# Absorption coefficient and dose from the photon shot noise of a 20 nm contact

## Problem

A film of hafnium-oxide nanoparticle resist is exposed at the wavelength $\lambda$ = 13.5 nm over a circular contact of diameter $d$ = 20 nm. The resist is modelled as a homogeneous absorber of thickness $T$ with an unknown absorption coefficient $a$. The dose $D$ is the mean energy per unit area that enters the top surface within the contact. It is also unknown, and it is the same for all films and exposures. The premises are:

1. The number of photons entering the contact area $A$ in one exposure is Poisson distributed, and each photon has the energy $E=hc/\lambda$.
2. The photons travel along the film normal and are neither reflected nor scattered.
3. A photon that reaches the depth $z$ is absorbed in the next interval $dz$ with probability $a\,dz$, independently of the other photons. The coefficient $a$ does not change during the exposure.
4. Different exposures are independent. The thicknesses, the diameter and the wavelength carry no error.

Films of three thicknesses are each exposed $M$ = 100000 times. For each film the sample standard deviation of the absorbed photon count is divided by the sample mean. This ratio $s$ is reported, and the means are not. The values below were made for this exercise, in the form that a photon-by-photon simulation would yield, and are rounded to a step of $q$ = 0.001 percentage points. The parameters inferred from them belong to the model film and are not properties of a real resist.

| Film $i$ | Thickness $T_i$ (nm) | Relative standard deviation $s_i$ (%) |
|---|---|---|
| 1 | 30 | 2.372 |
| 2 | 60 | 1.880 |
| 3 | 15 | 3.148 |

**(a)** Derive the distribution of the absorbed count and its relative standard deviation.

**(b)** Infer $a$ and $D$ from films 1 and 2, for which $T_2=2T_1$, and state when a solution exists.

**(c)** Derive the standard errors of the data.

**(d)** Carry these errors through to $a$ and $D$, including their correlation.

**(e)** Test the inferred model against film 3.

**(f)** Find the dose at thickness $T_1$, and the thickness at dose $D$, that give the target $s_*$ = 2.0 %, each with its error.

**(g)** Find the pair of thicknesses $T$ and $2T$ that determines $a$ best for given relative errors of the data.

## Solution

A standard error means one standard deviation. Errors are propagated to first order, with the coefficients evaluated at the inferred parameters.

### (a) Distribution of the absorbed count

The mean energy entering the contact is $DA$, so the mean number of incident photons is

$$n_0=\frac{DA}{E}.$$

By premise 3 a photon survives to the depth $z$ with probability $e^{-az}$. The probability that it is absorbed somewhere in the film is therefore

$$p=\int_0^T a\,e^{-az}\,dz=1-e^{-aT}.$$

If $n$ photons enter, independence makes the number $k$ of absorbed photons binomial with parameters $n$ and $p$. Averaging over the Poisson distribution of $n$ and substituting $j=n-k$ gives

$$P(k)=\sum_{n=k}^{\infty}\frac{e^{-n_0}n_0^{\,n}}{n!}\binom{n}{k}p^k(1-p)^{n-k}
=e^{-n_0}\frac{(n_0p)^k}{k!}\sum_{j=0}^{\infty}\frac{[n_0(1-p)]^j}{j!}.$$

The last sum equals $e^{n_0(1-p)}$, so that

$$P(k)=e^{-N}\frac{N^k}{k!},\qquad N=n_0p=\frac{DA}{E}\left(1-e^{-aT}\right). \tag{1}$$

The absorbed count is thus Poisson distributed with mean $N$. Its cumulant generating function is $\ln\langle e^{\theta k}\rangle=N(e^\theta-1)$, so every cumulant equals $N$. The second, third and fourth central moments follow as

$$\mu_2=N,\qquad \mu_3=N,\qquad \mu_4=N+3N^2. \tag{2}$$

Under premises 1 to 3 the relative standard deviation $\sqrt{\mu_2}/N$ is

$$\boxed{\,s=N^{-1/2}=\left[\frac{DA\left(1-e^{-aT}\right)}{E}\right]^{-1/2}} \tag{3}$$

### (b) Inversion

The wavelength and diameter give $E$ = 91.8 eV and $A=\pi d^2/4$ = 314 nm². By (3), each datum determines a mean absorbed count $N_i=s_i^{-2}$, with the values $N_1$ = 1777 and $N_2$ = 2829.

A single thickness fixes the product $n_0p$ and cannot separate its factors. To use two thicknesses, define the optical depth $\tau=aT_1$ and the transmittance $x=e^{-\tau}$ of film 1. Since $T_2=2T_1$,

$$N_1=n_0(1-x),\qquad N_2=n_0(1-x^2).$$

The incident number cancels in the ratio

$$r=\frac{N_2}{N_1}=\left(\frac{s_1}{s_2}\right)^2=1+x.$$

As $\tau$ runs from zero to infinity, $1+e^{-\tau}$ falls monotonically from 2 to 1. A solution with finite positive $a$ therefore exists precisely when $1<r<2$, and it is then unique:

$$a=-\frac{\ln(r-1)}{T_1},\qquad n_0=\frac{N_1}{2-r}=\frac{N_1^2}{2N_1-N_2},\qquad D=\frac{n_0E}{A}. \tag{4}$$

The data give $r$ = 1.592, which lies in this interval. It follows that $x$ = 0.592, $\tau$ = 0.524 and $n_0$ = 4355. Film 1 absorbs 40.8 % of the incident photons and film 2 absorbs 65.0 %. The model parameters are

**$a$ = 17.5 µm⁻¹ and $D$ = 20.4 mJ/cm².**

### (c) Errors of the data

The reported ratio is $s=\sqrt{v}/m$, where $m$ is the sample mean and $v$ the sample variance of $M$ counts. Write $\xi=k-N$ for the deviation of one count, and let a bar denote the average over the $M$ exposures. To order $M^{-1/2}$ the errors of the two sample quantities are

$$\delta m=\overline{\xi},\qquad \delta v=\overline{\xi^2}-N.$$

The terms omitted from $\delta v$, which come from $\overline{\xi}^{\,2}$ and from the divisor $M-1$, are of order $1/M$. Both $m$ and $v$ have the expectation $N$, so the relative sampling error of $s$ is

$$\frac{\delta v}{2N}-\frac{\delta m}{N}=\overline{y},\qquad y=\frac{\xi^2-N}{2N}-\frac{\xi}{N}.$$

The variable $y$ has zero mean, and the moments (2) give its variance:

$$\langle y^2\rangle=\frac{\mu_4-N^2}{4N^2}-\frac{\mu_3}{N^2}+\frac{\mu_2}{N^2}=\frac12+\frac{1}{4N}.$$

By premise 4 the variance of $\overline{y}$ is $\langle y^2\rangle/M$. The rounding error is taken to be independent of the sampling error and uniform over an interval of width $q$, which gives it the variance $q^2/12$. The total relative error $\eta_i=\delta s_i/s_i$ of a datum then has the variance

$$\varepsilon_i^2=\frac{1}{2M}\left(1+\frac{1}{2N_i}\right)+\frac{q^2}{12s_i^2}. \tag{5}$$

The values are $\varepsilon_1$ = 0.224 %, $\varepsilon_2$ = 0.224 % and $\varepsilon_3$ = 0.224 %. The three errors are independent because they come from separate sets of exposures.

### (d) Errors of the parameters

Taking the logarithm of (3) and differentiating at fixed $A$ and $E$ gives

$$-2\,\frac{\delta s}{s}=\frac{\delta D}{D}+g(aT)\left(\frac{\delta a}{a}+\frac{\delta T}{T}\right),\qquad g(u)=\frac{u}{e^u-1}. \tag{6}$$

For films 1 and 2 the thicknesses carry no error, and (6) becomes the pair of equations

$$-2\eta_i=\frac{\delta D}{D}+g_i\,\frac{\delta a}{a},\qquad g_1=\frac{\tau x}{1-x},\qquad g_2=\frac{2\tau x^2}{1-x^2}. \tag{7}$$

The coefficients are $g_1$ = 0.761 and $g_2$ = 0.566, and their difference is $g_1-g_2=\tau x/(1+x)$. Subtracting the two equations eliminates the dose:

$$\frac{\delta a}{a}=-K(\eta_1-\eta_2),\qquad K=\frac{2}{g_1-g_2}=\frac{2(1+x)}{\tau x}. \tag{8}$$

Inserting this into either equation of (7) gives

$$\frac{\delta D}{D}=L_1\eta_1-L_2\eta_2,\qquad L_1=\frac{4x}{1-x},\qquad L_2=\frac{2(1+x)}{1-x}. \tag{9}$$

The amplification factors are $K$ = 10.3, $L_1$ = 5.80 and $L_2$ = 7.80. Since $L_2-L_1=2$, a relative error $\eta$ common to both data leaves $a$ unchanged and changes $D$ by the fraction $-2\eta$.

For independent errors, (8) and (9) give the standard errors

$$\frac{\sigma_a}{a}=K\sqrt{\varepsilon_1^2+\varepsilon_2^2},\qquad \frac{\sigma_D}{D}=\sqrt{L_1^2\varepsilon_1^2+L_2^2\varepsilon_2^2}. \tag{10}$$

These amount to 3.3 % for $a$ and 2.2 % for $D$. The result of the inversion is therefore

**$a$ = (17.5 ± 0.6) µm⁻¹ and $D$ = (20.4 ± 0.4) mJ/cm².**

Averaging the product of (8) and (9) gives the correlation coefficient

$$\rho=-\frac{K\left(L_1\varepsilon_1^2+L_2\varepsilon_2^2\right)}{(\sigma_a/a)(\sigma_D/D)}, \tag{11}$$

whose value is −0.989. Its sign follows from (7): a smaller absorption coefficient needs a larger dose to produce the same absorbed count. By the same equation the combination $\delta D/D+g_1\,\delta a/a$ has the standard error $2\varepsilon_1$ = 0.45 %, which is smaller than the relative error of either parameter.

To check the linearisation, raise $s_1$ and lower $s_2$ by one standard error each. Equation (8) predicts a change in $a$ of −4.60 %, and repeating the full inversion (4) gives −4.56 %.

### (e) Test against film 3

Film 3 was not used in (4), so its datum is independent of the prediction. With the inferred parameters, (1) gives a mean count of 1005 at the thickness $T_3$, and (3) gives $s_{\rm pred}$ = 3.155 %.

By (6), the relative error of a prediction at any fixed thickness is a linear function of $g(aT)$. It equals $\eta_1$ at $g=g_1$ and $\eta_2$ at $g=g_2$, and these two values determine it:

$$\eta_{\rm pred}=w\,\eta_1+(1-w)\,\eta_2,\qquad w=\frac{g(aT)-g_2}{g_1-g_2}. \tag{12}$$

Its variance is

$$\varepsilon_{\rm pred}^2=w^2\varepsilon_1^2+(1-w)^2\varepsilon_2^2. \tag{13}$$

For film 3 the weight is $w$ = 1.58, and $\varepsilon_{\rm pred}$ = 0.38 %. The variances of the prediction and of the datum add, so the residual in units of its standard error is

$$Z=\frac{s_3/s_{\rm pred}-1}{\sqrt{\varepsilon_3^2+\varepsilon_{\rm pred}^2}}.$$

Its value is $Z$ = −0.52. **Film 3 agrees with the inferred model within one standard error.**

### (f) Reaching the noise target

**Changing the dose.** At the thickness $T_1$, solving (3) for the dose gives

$$D_*=\frac{E}{A\,s_*^2\,(1-x)}=D\left(\frac{s_1}{s_*}\right)^2.$$

Equation (9) and the identity $L_1+2=L_2$ give its error:

$$\frac{\delta D_*}{D_*}=\frac{\delta D}{D}+2\eta_1=L_2(\eta_1-\eta_2).$$

The relative standard error is thus $L_2\sqrt{\varepsilon_1^2+\varepsilon_2^2}$ = 2.5 %, and the required dose is

**$D_*$ = (28.7 ± 0.7) mJ/cm².**

**Changing the thickness.** Because $p<1$, at the dose $D$ every finite thickness has $s>n_0^{-1/2}$, and this bound is 1.52 %. The target lies above the bound, so (3) has the solution

$$T_*=-\frac1a\ln\left(1-\frac{1}{n_0s_*^2}\right).$$

Setting $\delta s=0$ in (6), and writing $g_*=g(aT_*)$, gives

$$\frac{\delta T_*}{T_*}=-\frac{\delta a}{a}-\frac{1}{g_*}\frac{\delta D}{D}=\frac{2\,\eta_{\rm pred}}{g_*},$$

where $\eta_{\rm pred}$ is (12) evaluated at $T_*$. Here $g_*$ = 0.633 and $w$ = 0.347, so by (13) the relative standard error $2\varepsilon_{\rm pred}/g_*$ is 0.52 %. The required thickness is

**$T_*$ = (48.8 ± 0.3) nm.**

In terms of the parameter errors, the same variance reads

$$\left(\frac{\sigma_{T_*}}{T_*}\right)^2=\left(\frac{\sigma_a}{a}\right)^2+\frac{1}{g_*^2}\left(\frac{\sigma_D}{D}\right)^2+\frac{2\rho}{g_*}\,\frac{\sigma_a}{a}\,\frac{\sigma_D}{D}.$$

Dropping the last term would give a relative error of 4.7 %. The negative correlation is therefore the reason that $T_*$ is known to a smaller relative error than either $a$ or $D$.

How far can a thicker film lower the noise, compared with a higher dose? The figure shows $s$ from (3) against the thickness, with $a$ = 17.5 µm⁻¹, at the inferred dose $D$ = 20.4 mJ/cm² and at the raised dose $D_*$ = 28.7 mJ/cm². The curve for $D$ passes through films 1 and 2 by construction, agrees with film 3, crosses the target at $T_*$ = 48.8 nm and then flattens towards the bound of 1.52 %, whereas the curve for $D_*$ reaches the target already at $T_1$ = 30 nm.

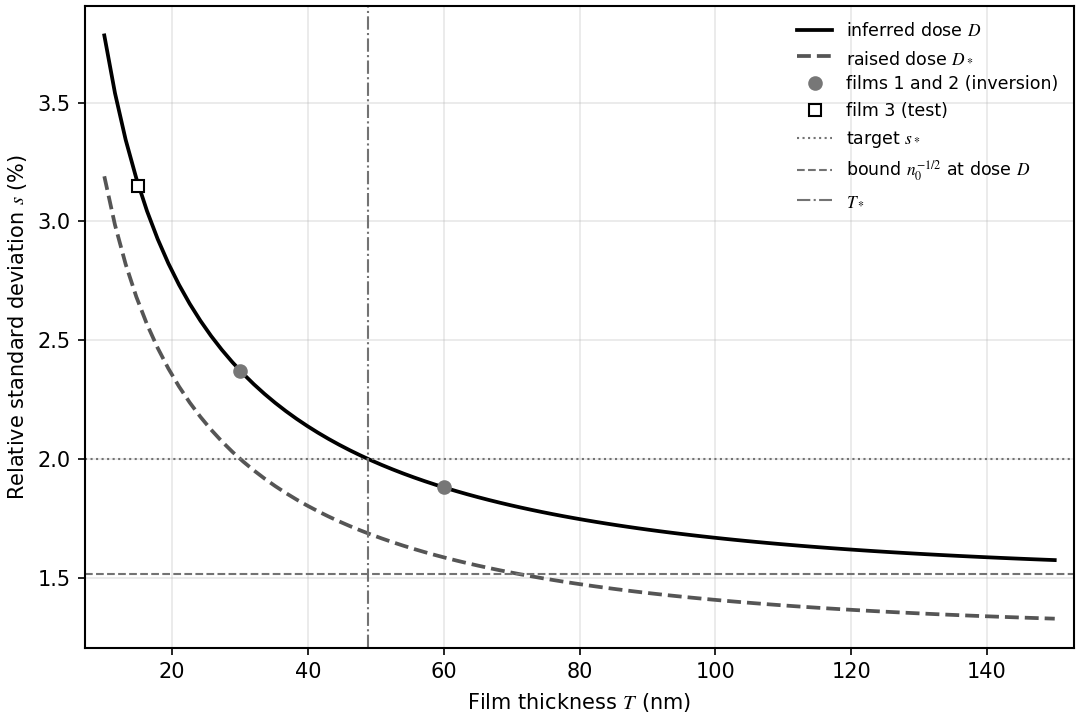

### (g) The best pair of thicknesses

At given $\varepsilon_1$ and $\varepsilon_2$, equation (10) makes $\sigma_a/a$ proportional to

$$K(\tau)=\frac{2\left(1+e^{\tau}\right)}{\tau}.$$

This factor diverges as $\tau\to0$, where both counts become proportional to the product $aD$. It also diverges as $\tau\to\infty$, where both counts tend to $n_0$ and lose their dependence on $a$. Between these limits, $dK/d\tau=0$ requires

$$(\tau-1)\,e^{\tau}=1.$$

The left side increases monotonically for $\tau>0$, from $-1$ to infinity, so there is a single root, and it is the minimum of $K$. With $W$ the principal branch of the Lambert function, defined by $W(u)\,e^{W(u)}=u$,

$$\tau_{\rm opt}=1+W(1/e),\qquad K_{\rm opt}=2e^{\tau_{\rm opt}}.$$

The values are $\tau_{\rm opt}$ = 1.28 and $K_{\rm opt}$ = 7.18. For the inferred absorption coefficient, the best thicknesses $\tau_{\rm opt}/a$ and $2\tau_{\rm opt}/a$ are **73 nm and 146 nm**. With the same relative errors of the data, this pair lowers the relative standard error of $a$ from 3.3 % to 2.3 %.